APPENDIX. LATIN HYPERCUBE VARIANCE OF A QUADRATIC THRESHOLD RESPONSE

A.1 Conventions and result

The threshold voltage of a silicon-on-insulator (SOI) transistor is written as its nominal value plus a shift V. Three standardised inputs determine the shift: x₁ for the film thickness, x₂ for the buried-oxide thickness and x₃ for the logarithm of the back-plane doping. Each input is the deviation from its mean divided by its standard deviation. The inputs are taken as independent normals of mean 0 and variance 1, and the shift as

V(x) = a·x + xᵀBx = Σᵢ aᵢxᵢ + Σᵢⱼ Bᵢⱼxᵢxⱼ, with B symmetric. (1)

The coefficients a and B carry the unit of voltage. The derivation holds for any fixed number d of inputs; the transistor has d = 3. Two abbreviations are used:

S(B) = Σ_{i<j} Bᵢⱼ², D(B) = Σᵢ Bᵢᵢ², so that tr B² = D(B) + 2S(B). (2)

The mean shift E V = tr B is estimated by M = (1/n) Σₖ V(x⁽ᵏ⁾) from n ≥ 2 device simulations.

With independent points, the terms aᵢxᵢ, Bᵢᵢxᵢ² and 2Bᵢⱼxᵢxⱼ (i < j) are mutually uncorrelated. Their variances are aᵢ², 2Bᵢᵢ² and 4Bᵢⱼ². Hence

Var M = (|a|² + 2 tr B²)/n for independent points. (3)

A Latin hypercube sample uses, for each input i, an independent random permutation πᵢ of 1, …, n and independent numbers Uᵢₖ uniform on (0, 1). With Φ the normal distribution function, its points are

xᵢ⁽ᵏ⁾ = Φ⁻¹((πᵢ(k) − Uᵢₖ)/n). (4)

Every input then has one value in each of n intervals of equal probability, called strata. The result to be established is

Var M = 4S(B)/n + o(1/n), when x itself is the stratified vector. (5)

The linear terms and the squares drop out at order 1/n, and the products of different inputs remain.

A.2 An attempt that is wrong

The following argument contains an error, and its final answer is false.

The model transistor has the assumed coefficients

a = (8, −4, 3) mV,
B₁₁ = 3 mV, B₂₂ = −2 mV, B₃₃ = 1 mV,
B₁₂ = 0.4 mV, B₁₃ = 0.2 mV, B₂₃ = 0.3 mV.

The budget is n = 16 simulations. A Latin hypercube sample z⁽ᵏ⁾ is drawn by (4), and the two thickness coordinates are then rotated:

x₁ = z₁ cos θ − z₂ sin θ, x₂ = z₁ sin θ + z₂ cos θ, x₃ = z₃, θ = π/4.

In matrix form x = Qz with QᵀQ = 1. The attempt proceeds as follows.

(W1) Each z⁽ᵏ⁾ is a vector of independent unit normals.
(W2) Q is orthogonal, so each x⁽ᵏ⁾ is also a vector of independent unit normals.
(W3) The x⁽ᵏ⁾ therefore form a sample as well stratified as the z⁽ᵏ⁾, and (5) applies with the original B.
(W4) The leading variance is 4S(B)/n, with 4S(B) = 1.16 mV². The predicted standard error of the mean threshold shift is 0.269 mV.

Wrong answer: a standard error of 0.269 mV.

A.3 The symptom

The same simulations can be described without mentioning x. Inserting x = Qz into (1) gives

V(Qz) = a′·z + zᵀB′z, a′ = Qᵀa, B′ = QᵀBQ. (6)

This is again a quadratic response to independent unit normals, and here z is the stratified vector. Result (5) therefore gives the leading variance 4S(B′)/n. For the model transistor 4S(B′) = 25.5 mV², whereas (W4) has 1.16 mV². One set of n threshold values has been assigned two different leading variances.

A smaller case shows the contradiction by hand. Let V = β(x₁² − x₂²) with β ≠ 0. There S(B) = 0, so (W3) predicts a variance of order o(1/n). The rotation by π/4 turns the response into

V = −2βz₁z₂,

a pure product of stratified inputs. Its leading Latin hypercube variance is 4β²/n, which equals the value that (3) gives for independent points. The entire predicted reduction has vanished.

A.4 The faulty line

Lines (W1) and (W2) are true, and (W3) is false. Rotation preserves the distribution of each single point. The variance of M also depends on the joint distribution of different points, and stratification acts through that joint distribution.

Two points suffice to show the difference. For n = 2, a Latin hypercube sample has one negative and one positive value of each coordinate. With probability 1/2 its points lie in the quadrants (+, +) and (−, −) of the z₁z₂ plane. In that case each difference z₁ − z₂ is positive or negative with equal probability, independently for the two points. The two values of x₁ = (z₁ − z₂)/√2 then share a sign with probability 1/2. In the other case the points lie in (+, −) and (−, +), and their x₁ values have opposite signs. Altogether the two x₁ values share a sign with probability 1/4. In a sample stratified in x₁ this probability is 0.

The mean of M is unaffected: each point has the correct distribution, so E M = tr B′ = tr B. The slip falsifies the stated uncertainty of the estimate and leaves its expectation intact.

A.5 The mended derivation

Step 1: separate the terms. In the stratified coordinates,

M = Σᵢ Aᵢ + 2 Σ_{i<j} B′ᵢⱼPᵢⱼ,
Aᵢ = (1/n) Σₖ [a′ᵢzᵢ⁽ᵏ⁾ + B′ᵢᵢ(zᵢ⁽ᵏ⁾)²],
Pᵢⱼ = (1/n) Σₖ zᵢ⁽ᵏ⁾zⱼ⁽ᵏ⁾.

The n values of one coordinate are called a column. Different columns are independent, so different Aᵢ are uncorrelated. Reversing the sign of a whole column leaves its distribution unchanged, because the strata are symmetric about zero and the permutation is uniform.

For a covariance between Pᵢⱼ and A_l, reverse a column of the pair (i, j) other than l. This changes the sign of Pᵢⱼ and leaves A_l as it was, so the covariance is zero. For two different products, reverse a column that occurs in one pair and not in the other. Their covariance is zero too. Thus

Var M = Σᵢ Var Aᵢ + 4 Σ_{i<j} B′ᵢⱼ² Var Pᵢⱼ. (7)

Step 2: linear terms and squares. Let m_r and s_r be the means of z and z² in stratum r. Since E z² = 1 and E z⁴ = 3, the variances within strata, averaged over the strata, are

w₁ = 1 − (1/n) Σ_r m_r² for z, w₂ = 3 − (1/n) Σ_r s_r² for z². (8)

With the edges q_r = Φ⁻¹(r/n) and the normal density φ, integration gives

m_r = n[φ(q_{r−1}) − φ(q_r)],
s_r = 1 + n[q_{r−1}φ(q_{r−1}) − q_rφ(q_r)], (9)

where φ(q) and qφ(q) are set to their limit 0 at the infinite edges.

The sum Aᵢ does not depend on the order of the column. It contains one independent draw from each stratum. The covariances of z and z² within opposite strata cancel by symmetry, so

Var Aᵢ = (a′ᵢ²w₁ + B′ᵢᵢ²w₂)/n. (10)

Step 3: products. Let c be the expectation of the product of two different entries of one column. The variance of the column sum is nw₁ by stratification. Expanding the square of the same sum gives n + n(n − 1)c. Therefore

c = −(1 − w₁)/(n − 1). (11)

Two independent columns enter Pᵢⱼ, and E Pᵢⱼ = 0. The n equal-index terms of its square contribute 1 each, and the n(n − 1) others contribute c² each:

Var Pᵢⱼ = [n + n(n − 1)c²]/n² = (1/n)[1 + (1 − w₁)²/(n − 1)]. (12)

Step 4: collect. Since |a′| = |a|, equations (7), (10) and (12) yield

n Var M = |a|²w₁ + D(B′)w₂ + 4S(B′)[1 + (1 − w₁)²/(n − 1)]. (13)

This holds for every n ≥ 2 under the premises of A.1, with z as the stratified vector.

Step 5: take n to infinity. Put u = Φ(z), which is uniform on (0, 1). Then w₁ and w₂ are the squared L² distances of the functions Φ⁻¹(u) and [Φ⁻¹(u)]² from their averages over n equal cells. Both functions are square-integrable. Such a function can be approximated in L² by a continuous function on [0, 1] to any accuracy. Cell averaging does not increase the L² norm, and it converges uniformly for continuous functions. By the triangle inequality w₁ → 0 and w₂ → 0, and (13) becomes

Var M = 4S(B′)/n + o(1/n), B′ = QᵀBQ. (14)

For Q = 1 this is (5). For any other Q, the off-diagonal elements must be taken after the rotation.

A.6 A check with two points

For n = 2 the strata are the two half-lines. Equation (9) gives m_r = ±√(2/π) and s_r = 1, so w₁ = 1 − 2/π and w₂ = 2. Equation (13) then reads

Var M = ½[(1 − 2/π)|a|² + 2D(B′) + 4(1 + 4/π²)S(B′)]. (15)

For d = 2 this can be derived without (7) to (12). The two points lie in opposite quadrants, and within given quadrants they are independent. Let V₊₊, V₊₋, V₋₊ and V₋₋ be the quadrant means of the response. Then

Var M = ½E V² + ¼(V₊₊V₋₋ + V₊₋V₋₊) − (E V)².

With t = tr B′ and g = 2/π, the quadrant means are

V₊₊, V₋₋ = t + 2gB′₁₂ ± √g(a′₁ + a′₂),
V₊₋, V₋₊ = t − 2gB′₁₂ ± √g(a′₁ − a′₂).

The bracket of products is 2t² + 8g²B′₁₂² − 2g|a|². Together with E V² = t² + |a|² + 2D(B′) + 4B′₁₂² and E V = t, this reproduces (15).

A.7 How the rotation changes the coefficient

Orthogonal rotation preserves tr B². By (2), the coefficient in (14) can be written as

4S(B′) = 2[tr B² − D(B′)]. (16)

It lies between 0 and 2 tr B². It vanishes when the stratified axes are eigenvectors of B. The linear response contributes nothing at order 1/n for any orientation; the orientation matters through the curvature.

For a rotation by θ in the plane of the two thicknesses,

B′₁₂ = B₁₂ cos 2θ − ½(B₁₁ − B₂₂) sin 2θ,
B′₁₃² + B′₂₃² = B₁₃² + B₂₃². (17)

At θ = π/4 the coefficient is therefore

4S(B′) = (B₁₁ − B₂₂)² + 4(B₁₃² + B₂₃²). (18)

The difference between the two curvatures has become an interaction. In the model transistor B₁₂ = 0.4 mV is replaced by B′₁₂ = −2.50 mV.

Equation (17) also gives the most favourable rotation in this plane. B′₁₂ vanishes for tan 2θ = 2B₁₂/(B₁₁ − B₂₂), which here means θ = 4.55°. The coefficient then falls to 4(B₁₃² + B₂₃²) = 0.520 mV².

A.8 Size of the error for the model transistor

At n = 16, equations (8) and (9) give w₁ = 0.0222 and w₂ = 0.392. The table lists the leading coefficient of 1/n, the complete value of n Var M from (3) or (13), and the standard error √(Var M) from that complete value.

Sampling | leading, mV² | complete, mV² | standard error, mV
Independent points | 118 | 118 | 2.72
Stratified in x | 1.16 | 8.70 | 0.737
Stratified in z, then rotated by π/4 | 25.5 | 29.8 | 1.37
Stratified along eigenvectors of B | 0 | 7.69 | 0.693

The wrong answer of 0.269 mV must be replaced by 1.37 mV. The true standard error is larger by a factor of 5.07.

Two effects make up this factor. The first is the remainder beyond the leading term, which raises the standard error from 0.269 mV to 0.737 mV even without a rotation. The second is the rotation itself, which raises it from 0.737 mV to 1.37 mV, a factor of 1.85. In terms of variance the rotation costs a factor of 3.43 at this sample size.

The complete standard error from (13) lies above its leading-order value √(4S(B′)/n) at every rotation angle θ in the plane of the two thicknesses, plotted here for the coefficients of the model transistor and n = 16. Both are smallest at θ = 4.55° and largest 45° further on, whereas the wrong answer takes no account of the angle. Even at its maximum the complete standard error stays below that of independent points.

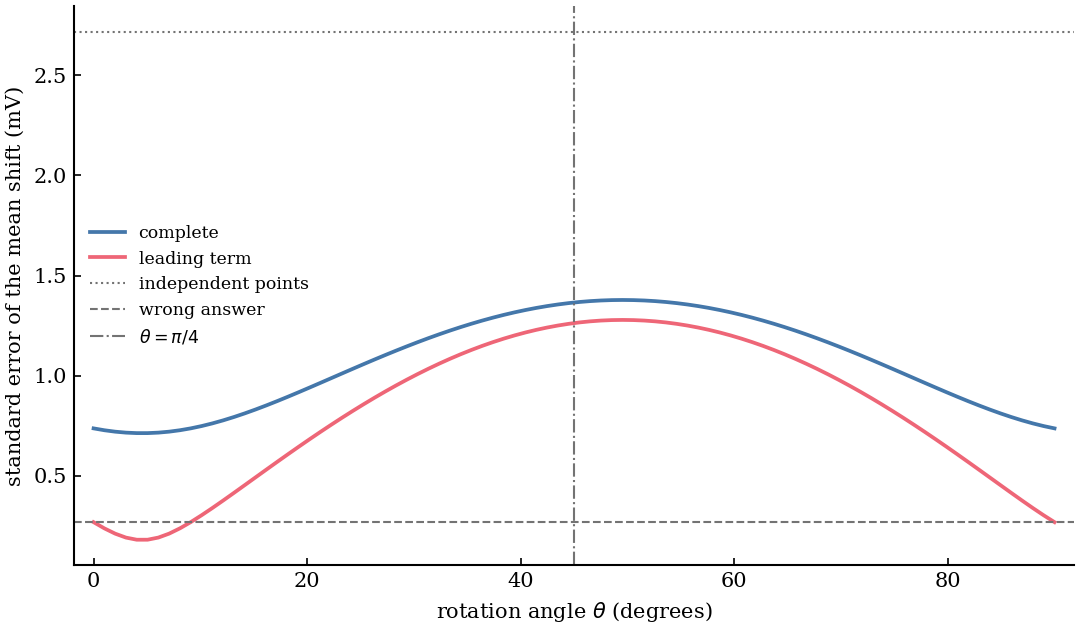

As n grows with the coefficients fixed, the remainder disappears relative to the leading term. The variance ratio between the rotated and the unrotated sample then tends to S(B′)/S(B) = 22. In that limit the rotated sample needs 22 times as many simulations to reach the same standard error.

The rotated sample still has a smaller variance than independent points, since stratification continues to suppress the linear part. A standard error below that of independent points is therefore no evidence that (W3) holds. The correct leading variance is found by forming B′ = QᵀBQ for the coordinates that were stratified and inserting its off-diagonal elements into (14).

The error can be mended in two ways. If x₁, x₂ and x₃ are stratified directly, (5) applies with B. If the rotated sample is kept, (14) applies with B′. Choosing the columns of Q as eigenvectors of B removes the 1/n term altogether, and for the model transistor this gives the smallest standard error in the table.